## Appendix: Response of the saturation front in a HfCl₄ pulse

### Question

Dilute HfCl₄ in a carrier gas enters a wide, flat channel whose floor holds a wafer of diameter $L=$ 300 mm. The gap is $H=$ 5 mm, the gas speed $u=$ 1 m/s, the pressure $p=$ 200 Pa, the temperature $T=$ 573 K and the HfCl₄ mole fraction $y=$ 0.01. Floor and lid each bind an assumed $N_s=$ 2.5 × 10¹⁸ molecules per m² at saturation. How does the speed $v$ of the saturation front respond to each of these changes, made separately?

- **A.** $y$ is doubled at fixed $u$, $p$, $T$ and $H$.
- **B.** $N_s$ is doubled.
- **C.** $H$ is doubled at fixed volumetric flow, channel width, $p$, $T$ and $y$.
- **D.** $p$ is doubled at fixed molar flow, $T$, $y$ and $H$.

### Front speed

The model assumes plug flow with uniform $u$, $p$ and $T$, an ideal gas, irreversible uptake and a sharp front. Side walls are neglected, and uptake leaves $u$ unchanged. The channel initially holds no HfCl₄ and its walls are unreacted.

Behind the front the walls are saturated and the gas has its inlet concentration $c_0=yp/(k_BT)$, a number density. Ahead of it the gas holds no HfCl₄. With reactive area per gas volume $s$, the balance per unit cross-section over a time $t$ is

$$u c_0 t=(c_0+sN_s)\,vt,\qquad v=\frac{u c_0}{c_0+sN_s}.$$

Two reactive walls give $s=2/H$, so that

$$v=\frac{J}{M},\qquad J=uHc_0,\qquad M=Hc_0+2N_s.$$

$J$ is the supply per channel width. $M$ is the amount needed per floor area, with a gas part $Hc_0$ and a wall part $2N_s$. Their ratio is

$$r=\frac{Hc_0}{2N_s}=\frac{c_0}{sN_s}.$$

Here $r=$ 0.253, so the wall part is the larger.

### Prediction by reasoning

**A.** $J$ doubles, but so does the gas part of $M$. The front speeds up by less than a factor of two.

**B.** $J$ is unchanged and the wall part doubles. The front slows, but keeps more than half its speed.

**C.** Doubling $H$ halves $u$, so $J$ is unchanged. The gas part doubles, and the front slows.

**D.** Doubling $p$ doubles $c_0$ and halves $u$. Again $J$ is unchanged and the gas part doubles, so the response equals that in C.

Because $r<1$, doubling the wall part adds more to $M$ than doubling the gas part. The front therefore slows more in B than in C or D.

### Prediction by calculation

Dividing each new speed $v'$ by the original $v$ gives the factors below. The crossing time is $L/v'$, counted from the front's arrival at the upstream wafer edge.

| Case | $v'/v$ | $v'$ (m/s) | Change in speed (%) | Crossing time (s) |
|---|---|---:|---:|---:|
| Original | $1$ | 0.202 | 0 | 1.49 |
| A | $\dfrac{2(1+r)}{1+2r}$ | 0.336 | +66.4 | 0.893 |
| B | $\dfrac{1+r}{2+r}$ | 0.112 | −44.4 | 2.67 |
| C | $\dfrac{1+r}{1+2r}$ | 0.168 | −16.8 | 1.79 |
| D | $\dfrac{1+r}{1+2r}$ | 0.168 | −16.8 | 1.79 |

The calculated signs and their order agree with the reasoning. In this model, a larger gap or a higher pressure lengthens the crossing time when the HfCl₄ supply $J$, $T$ and $y$ are held fixed, because the gas part $Hc_0$ of $M$ grows.

The speed factor $v'/v$ is plotted against the ratio $r$ before the change, on which alone it depends in each case; the vertical line marks $r=$ 0.253 for this channel. The curve for B crosses the common curve for C and D at $r=1$, so that doubling $N_s$ slows the front more below this ratio and doubling $H$ or $p$ slows it more above. The gain in A falls from nearly a factor of two at small $r$ to almost nothing at large $r$.

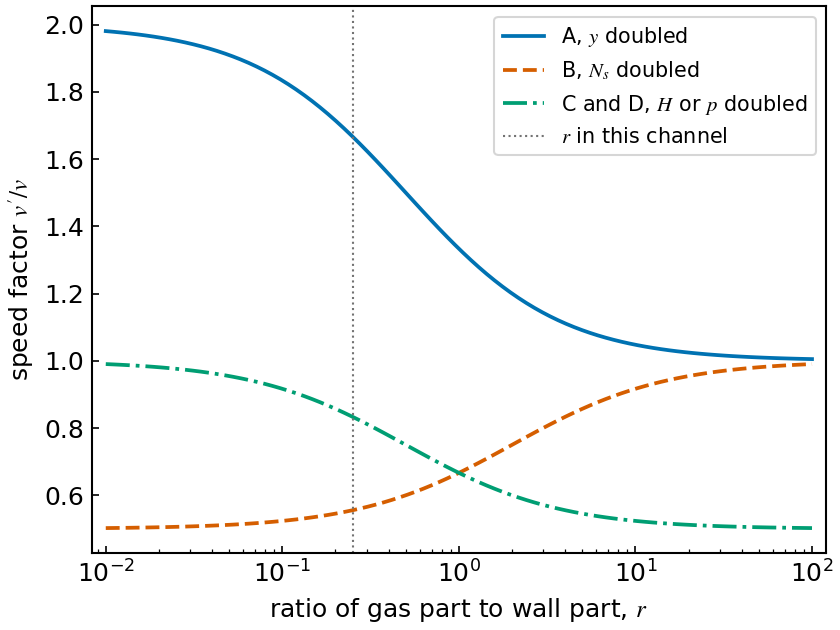

